## The curvature limit of a bilayer actuator

A beam made of two bonded layers bends when the layers, if separated, would take different lengths. We derive its curvature, find the division of a fixed total thickness that makes the curvature largest, and show that this largest value is independent of the elastic moduli.

### Premises and conventions

The beam lies along $x$, is clamped at $x=0$ and is free at $x=L$. The coordinate $z$ is normal to the layers, with $z=0$ at their interface. Layer 1 occupies $-t_1<z<0$ and layer 2 occupies $0<z<t_2$. The total thickness is $h=t_1+t_2$, and both layers have the same width $b$. Tensile stress and extension are positive. The model rests on five premises.

1. Each layer is homogeneous and linearly elastic, with Young's modulus $Y_i>0$ along $x$. The layers are bonded without slip, and the interface has no thickness or stiffness of its own.
2. The layers are narrow, in the sense that the transverse normal stresses $\sigma_{yy}$ and $\sigma_{zz}$ are set to zero. Each longitudinal fibre then obeys the uniaxial form of Hooke's law.
3. Cross-sections remain plane and normal to the bent axis (the Euler–Bernoulli hypothesis). Strains and slopes are small and are kept to first order.
4. Actuation gives layer $i$ a stress-free strain $e_i$, the axial strain it would take if it were detached. This strain is uniform through the thickness of the layer. With $e_1=e_2=0$ the beam is straight and unstressed.
5. No external force or moment acts on the beam except at the clamp.

The mismatch strain is defined as

$$
e=e_2-e_1 . \tag{1}
$$

For thermal actuation with constant linear expansion coefficients $\alpha_i$ and a temperature rise $\theta$ that is uniform over the cross-section, $e_i=\alpha_i\theta$ and $e=(\alpha_2-\alpha_1)\theta$. The derivation uses the $e_i$ as given quantities, so it holds for any mechanism that satisfies premise 4.

### Strain and stress

Let $u(x)$ and $w(x)$ be the displacements of the interface along $x$ and $z$. By premise 3 a cross-section rotates rigidly through the small angle $dw/dx$, so a point at height $z$ moves axially by $u-z\,dw/dx$. Since the layers do not slip, this expression holds on both sides of the interface. Its derivative with respect to $x$ is the axial strain,

$$
\varepsilon(z)=\varepsilon_0+\kappa z,\qquad \varepsilon_0=\frac{du}{dx},\qquad \kappa=-\frac{d^2w}{dx^2}. \tag{2}
$$

Equation (2) fixes the sign of the curvature $\kappa$. When $\kappa>0$ the upper fibres are longer than the lower ones, layer 2 lies on the convex side, and the free end moves toward negative $z$.

Stress arises from the part of the strain that exceeds the stress-free strain: $\sigma_i=Y_i(\varepsilon-e_i)$. Introduce $\eta=\varepsilon_0-e_1$, the elastic strain of layer 1 at the interface. Then

$$
\sigma_1(z)=Y_1(\eta+\kappa z),\qquad \sigma_2(z)=Y_2(\eta+\kappa z-e). \tag{3}
$$

The stresses contain $e_1$ and $e_2$ through their difference $e$. A stress-free strain common to both layers therefore lengthens the beam without stressing or bending it. The two unknowns left at each cross-section are $\eta$ and $\kappa$.

### Balance of force and moment

Cut the beam at any $x$ and consider the piece between the cut and the free end. By premise 5 nothing acts on this piece except the stresses on the cut, so their resultant force and resultant moment must vanish. Per unit width, and with the moment taken about the interface,

$$
\int_{-t_1}^{t_2}\sigma\,dz=0,\qquad \int_{-t_1}^{t_2}\sigma z\,dz=0 .
$$

Because the force vanishes, any other reference height for the moment would give the same condition. Inserting (3) brings in three integrals of the piecewise constant modulus $Y(z)$:

$$
\begin{aligned}
A&=\int_{-t_1}^{t_2} Y\,dz=Y_1t_1+Y_2t_2,\\
B&=\int_{-t_1}^{t_2} Yz\,dz=\tfrac12\left(Y_2t_2^2-Y_1t_1^2\right),\\
D&=\int_{-t_1}^{t_2} Yz^2\,dz=\tfrac13\left(Y_1t_1^3+Y_2t_2^3\right).
\end{aligned} \tag{4}
$$

Here $A$ is the stretching stiffness, $D$ is the bending stiffness about the interface, and $B$ couples stretching to bending, each per unit width. The term $-Y_2e$ in (3) is confined to layer 2. It contributes $-Y_2t_2e$ to the force and $-Y_2t_2^2e/2$ to the moment. The two balances become

$$
A\eta+B\kappa=Y_2t_2\,e,\qquad B\eta+D\kappa=\tfrac12Y_2t_2^2\,e . \tag{5}
$$

### The curvature

Multiply the second equation of (5) by $A$ and subtract $B$ times the first. This eliminates $\eta$:

$$
(AD-B^2)\,\kappa=\tfrac12Y_2t_2\,(At_2-2B)\,e .
$$

On the right, the terms in $Y_2$ inside the bracket cancel:

$$
At_2-2B=Y_1t_1t_2+Y_2t_2^2-Y_2t_2^2+Y_1t_1^2=Y_1t_1h .
$$

The right side is therefore $\tfrac12Y_1Y_2t_1t_2h\,e$. On the left, expansion of the products gives

$$
\begin{aligned}
12(AD-B^2)&=4(Y_1t_1+Y_2t_2)(Y_1t_1^3+Y_2t_2^3)-3(Y_2t_2^2-Y_1t_1^2)^2\\
&=Y_1^2t_1^4+Y_2^2t_2^4+Y_1Y_2t_1t_2\left(4t_1^2+6t_1t_2+4t_2^2\right).
\end{aligned}
$$

Now subtract $2Y_1Y_2t_1^2t_2^2$ from the first two terms and add it to the last. The first two terms become a perfect square, and the bracket becomes $4t_1^2+8t_1t_2+4t_2^2=4h^2$. Hence

$$
12(AD-B^2)=\left(Y_2t_2^2-Y_1t_1^2\right)^2+4Y_1Y_2t_1t_2h^2 . \tag{6}
$$

This is positive for positive moduli and thicknesses, so the system (5) has a unique solution. Its curvature is

$$
\kappa=\frac{6\,Y_1Y_2\,t_1t_2\,h\,e}{\left(Y_2t_2^2-Y_1t_1^2\right)^2+4Y_1Y_2t_1t_2h^2}. \tag{7}
$$

The curvature has the sign of $e$: the layer with the larger stress-free strain lies on the convex side. Multiplying both moduli by the same factor leaves (7) unchanged, so the moduli enter through their ratio.

### The upper bound

Divide the numerator and denominator of (7) by $4Y_1Y_2t_1t_2h^2$. The result is

$$
\kappa=\frac{3e}{2h}\,\frac{1}{1+Q^2},\qquad
Q=\frac{Y_2t_2^2-Y_1t_1^2}{2h\sqrt{Y_1Y_2t_1t_2}} . \tag{8}
$$

The whole dependence on the moduli and on the division of the thickness now sits in the real, dimensionless number $Q$. Since $Q^2\ge0$, the second factor cannot exceed 1, and it equals 1 when the numerator of $Q$ vanishes. Thus $|\kappa|\le 3|e|/(2h)$, and the curvature of largest magnitude is

$$
\boxed{\;\kappa_{\max}=\frac{3e}{2h}\quad\text{at}\quad Y_1t_1^2=Y_2t_2^2\;} \tag{9}
$$

It remains to show that the condition can be met at the prescribed $h$. Its positive square root is $\sqrt{Y_1}\,t_1=\sqrt{Y_2}\,t_2$, which together with $t_1+t_2=h$ gives

$$
t_1^*=\frac{\sqrt{Y_2}}{\sqrt{Y_1}+\sqrt{Y_2}}\,h,\qquad
t_2^*=\frac{\sqrt{Y_1}}{\sqrt{Y_1}+\sqrt{Y_2}}\,h . \tag{10}
$$

Both values lie between 0 and $h$ for every pair of positive moduli. The bound is therefore attained whatever the modulus ratio. That ratio decides where the interface must be placed, the stiffer layer being the thinner one, but it has no influence on the curvature reached there.

### Why the moduli drop out

The condition in (9) is the statement $B=0$, which has a geometric meaning. Suppose that the beam, with $e_1=e_2=0$, is bent by an external couple. The axial force still vanishes, so $A\eta+B\kappa=0$ and the strain is $\kappa(z-B/A)$. The neutral plane for mechanical bending thus lies at $z=B/A$. The optimal bilayer is the one whose neutral plane coincides with its interface.

Return to the unloaded beam with mismatch $e$. At the optimum the stretching stiffnesses of the layers are in the ratio

$$
\frac{Y_2t_2^*}{Y_1t_1^*}=\frac{t_1^*}{t_2^*}, \tag{11}
$$

so that $Y_2t_2^*/A=t_1^*/h$. With $B=0$ the first equation of (5) gives $\eta=e\,t_1^*/h$. Substituting this and $\kappa=3e/(2h)$ into (3), and using $t_1^*-h=-t_2^*$, we find

$$
\sigma_1(z)=\frac{Y_1e}{h}\left(t_1^*+\frac{3z}{2}\right),\qquad
\sigma_2(z)=\frac{Y_2e}{h}\left(\frac{3z}{2}-t_2^*\right). \tag{12}
$$

For $e>0$, layer 1 is in tension at the interface, with stress $Y_1et_1^*/h$, and layer 2 is in compression there, with stress $-Y_2et_2^*/h$. At the outer face of each layer the stress has the opposite sign and half the magnitude. Integration of (12) gives the layer forces per unit width, $Y_1t_1^{*2}e/(4h)$ and $-Y_2t_2^{*2}e/(4h)$, which cancel by the condition in (9). The moment about the interface vanishes for each layer separately.

The stresses (12) pass through zero at $z=-2t_1^*/3$ and at $z=2t_2^*/3$. On these two planes the material has its stress-free strain, $e_1$ on the first and $e_2$ on the second. At the optimal division (10) the planes are a distance $2(t_1^*+t_2^*)/3=2h/3$ apart, whatever the modulus ratio. By (2) the curvature is the gradient of the strain, so

$$
\kappa_{\max}=\frac{e_2-e_1}{2h/3}=\frac{3e}{2h}.
$$

A change of the modulus ratio moves the optimal interface and both stress-free planes, but leaves the separation of these planes unchanged. This is why the moduli are absent from the limit.

### The shape of the maximum

Write $n=Y_2/Y_1$ and $r=t_2/t_1$. Then (8) gives

$$
Q=\frac12\left[\frac{\sqrt n\;r^{3/2}}{1+r}-\frac{1}{\sqrt{nr}\,(1+r)}\right].
$$

The first term in the bracket is proportional to the product of $\sqrt r$ and $r/(1+r)$, both of which increase with $r$. The subtracted term decreases with $r$. Hence $Q$ rises monotonically from $-\infty$ to $+\infty$ as layer 2 grows from zero to the full thickness. The magnitude of the curvature has a single maximum and falls to zero when either layer vanishes.

To find the width of the maximum, let $f=t_2/h$ at fixed $h$, with optimum $f^*=1/(1+\sqrt n)$. From (4), $dB/df=h(Y_2t_2+Y_1t_1)=hA$. In $Q=B/(h\sqrt{Y_1Y_2t_1t_2})$ the derivative of the denominator is multiplied by $B$, which is zero at the optimum. By (11) the ratio $Y_2t_2^*/(Y_1t_1^*)$ equals $\sqrt n$, and so

$$
\left.\frac{dQ}{df}\right|_{f^*}=\frac{Y_1t_1^*+Y_2t_2^*}{\sqrt{Y_1t_1^*\,Y_2t_2^*}}=n^{1/4}+n^{-1/4}.
$$

Expanding $1/(1+Q^2)$ about $Q=0$ yields

$$
\frac{\kappa}{\kappa_{\max}}=1-\left(n^{1/4}+n^{-1/4}\right)^2(f-f^*)^2+O\!\left((f-f^*)^3\right). \tag{13}
$$

A misplaced interface thus reduces the curvature in second order. The coefficient equals $2+\sqrt n+1/\sqrt n$ and takes its least value, 4, at $n=1$. Unequal moduli leave the height of the maximum unchanged but make it sharper as a function of $f$.

### Unequal widths and biaxial stress

Two changes of the premises lead back to the same equations. If the layers have different widths $b_1$ and $b_2$ and are centred on one another, each layer enters the force and moment integrals with the weight $b_i$. Equations (4) to (8) then hold with $b_iY_i$ in place of $Y_i$, and the optimum is $b_1Y_1t_1^2=b_2Y_2t_2^2$.

Alternatively, replace the narrow beam by a free plate of isotropic layers with Poisson ratios $\nu_i$, and let the stress-free strain of each layer be uniform and equal in both in-plane directions. For small deflections take $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_0+\kappa z$, with $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$. Hooke's law reads $\varepsilon-e_i=(1-\nu_i)\sigma/Y_i$, which is (3) with $Y_i/(1-\nu_i)$ in place of $Y_i$. The balances (5) hold in each direction with the same replacement.

In both cases the change amounts to a new effective modulus ratio. It enters the optimal thicknesses (10) and leaves the limit $3e/(2h)$ as it is.

### Deflection of an electrothermal cantilever

The balances (5) hold section by section, so (8) gives the local curvature when $e$ varies along the beam. Integrating $d^2w/dx^2=-\kappa$ twice with $w=dw/dx=0$ at the clamp gives the tip deflection toward layer 1,

$$
\delta=-w(L)=\int_0^L(L-x)\,\kappa(x)\,dx . \tag{14}
$$

For a uniform mismatch this is $\kappa L^2/2$, with largest magnitude $3|e|L^2/(4h)$.

For electrothermal drive, suppose that a current releases a uniform Joule power $p$ per unit length. Let the heat leave through the clamp, which stays at the reference temperature, and let all other surfaces be insulated. With $K$ the sum over the layers of thermal conductivity times cross-sectional area, taken as constant, steady conduction obeys $K\,d^2\theta/dx^2=-p$. The boundary conditions are $\theta=0$ at $x=0$ and $d\theta/dx=0$ at $x=L$, and the solution is

$$
\theta(x)=\theta_L\left(\frac{2x}{L}-\frac{x^2}{L^2}\right),\qquad \theta_L=\frac{pL^2}{2K}.
$$

The curvature follows the same profile and reaches $\kappa_L$ at the tip. With $\xi=x/L$, the integral in (14) contains $\int_0^1(1-\xi)(2\xi-\xi^2)\,d\xi=1/4$, so

$$
\delta=\frac{\kappa_LL^2}{4}=\frac{3(\alpha_2-\alpha_1)\,\theta_LL^2}{8h\,(1+Q^2)}. \tag{15}
$$

A single integration of the curvature gives the magnitude of the tip slope, $2|\kappa_L|L/3$. Since $Q$ is independent of $x$, the division (10) maximises the deflection at given $h$, $L$ and tip temperature rise $\theta_L$.

### Numerical illustration: aluminium on silicon dioxide

Take a cantilever of length $L$ = 100 µm and total thickness $h$ = 2 µm, heated to $\theta_L$ = 50 K at its tip. Layer 1 is a model of silicon dioxide, with an assumed modulus $Y_1$ = 70 GPa and an assumed expansion coefficient $\alpha_1$ = 0.5 ppm/K. Layer 2 is aluminium, assumed to be a crystal with its cube axes along $x$, $y$ and $z$ and with bulk properties that stay constant over the temperature rise. The results below belong to this model.

The compiled values for aluminium are $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa at room temperature (Blaschke), and $\alpha_2$ = 23.1 ppm/K at 293 K (Kaye and Laby). Under uniaxial stress along a cube axis, let $\varepsilon_l$ be the longitudinal elastic strain and $\varepsilon_t$ each of the two transverse ones. Vanishing transverse stress requires $C_{12}\varepsilon_l+(C_{11}+C_{12})\varepsilon_t=0$. Inserting this into the axial stress $C_{11}\varepsilon_l+2C_{12}\varepsilon_t$ gives

$$
Y_2=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},
$$

which is 63.1 GPa. The modulus ratio is $n$ = 0.901.

The mismatch at the tip is $e$ = 0.00113. By (10) the best division is 0.974 µm of oxide and 1.026 µm of aluminium. By (9) the tip curvature is then 848 m⁻¹, a radius of 1.18 mm, and by (15) the tip moves 2.12 µm toward the oxide side. The square of the tip slope is 0.0032, small compared with 1 as premise 3 requires. At the tip temperature, (12) gives interface stresses of 38.5 MPa tension in the oxide and 36.6 MPa compression in the aluminium.

Other divisions of the same total thickness give, from (8) and (15):

| Aluminium thickness $t_2$ (µm) | $Q$ | $\kappa_L$ (m⁻¹) | $\delta$ (µm) |
|---|---|---|---|
| 0.2 | −1.41 | 285 | 0.712 |
| 0.5 | −0.616 | 615 | 1.54 |
| 1.03 (optimum) | 0 | 848 | 2.12 |
| 1.5 | 0.541 | 656 | 1.64 |
| 1.8 | 1.26 | 326 | 0.816 |

According to (13), displacing the interface by 0.1 µm from its best position lowers the curvature by 1.0 %. Finally, let the assumed modulus of the lower layer be four times as large, with the mismatch unchanged. The optimal aluminium thickness moves to 1.36 µm, and (7) evaluated at this new division gives 848 m⁻¹, the same limit $3e/(2h)$ as before.

All three peaks reach the same height, 848 m⁻¹, when the tip curvature (8) is plotted against the aluminium thickness for the oxide modulus $Y_1$ = 70 GPa and for a quarter of and four times this value. With $h$ = 2 µm, $Y_2$ = 63.1 GPa and $e$ = 0.00113 held fixed, a stiffer lower layer moves the peak toward thicker aluminium, as (10) requires. Each curve falls to zero when either layer vanishes.

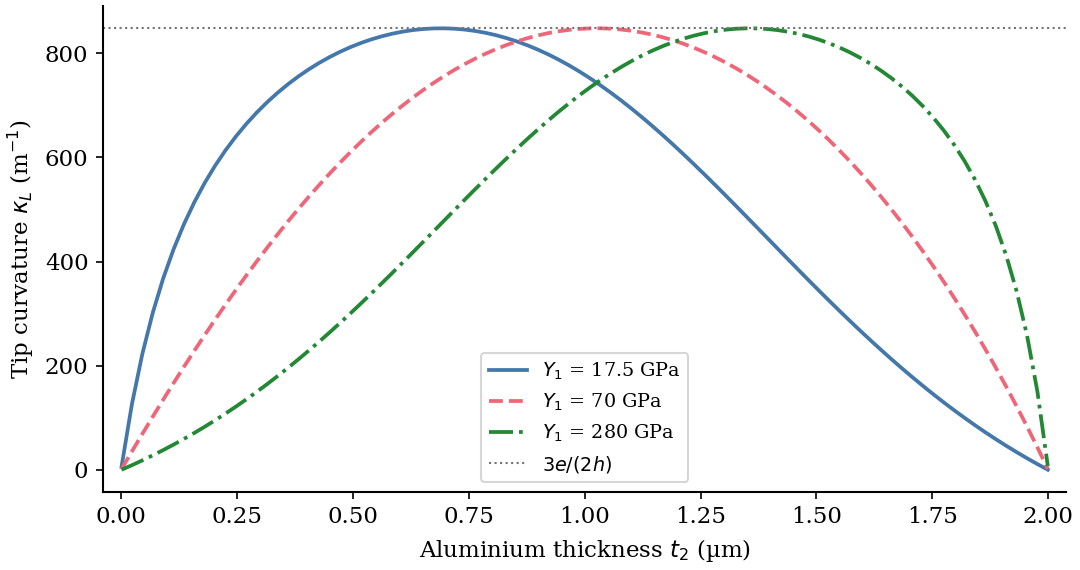

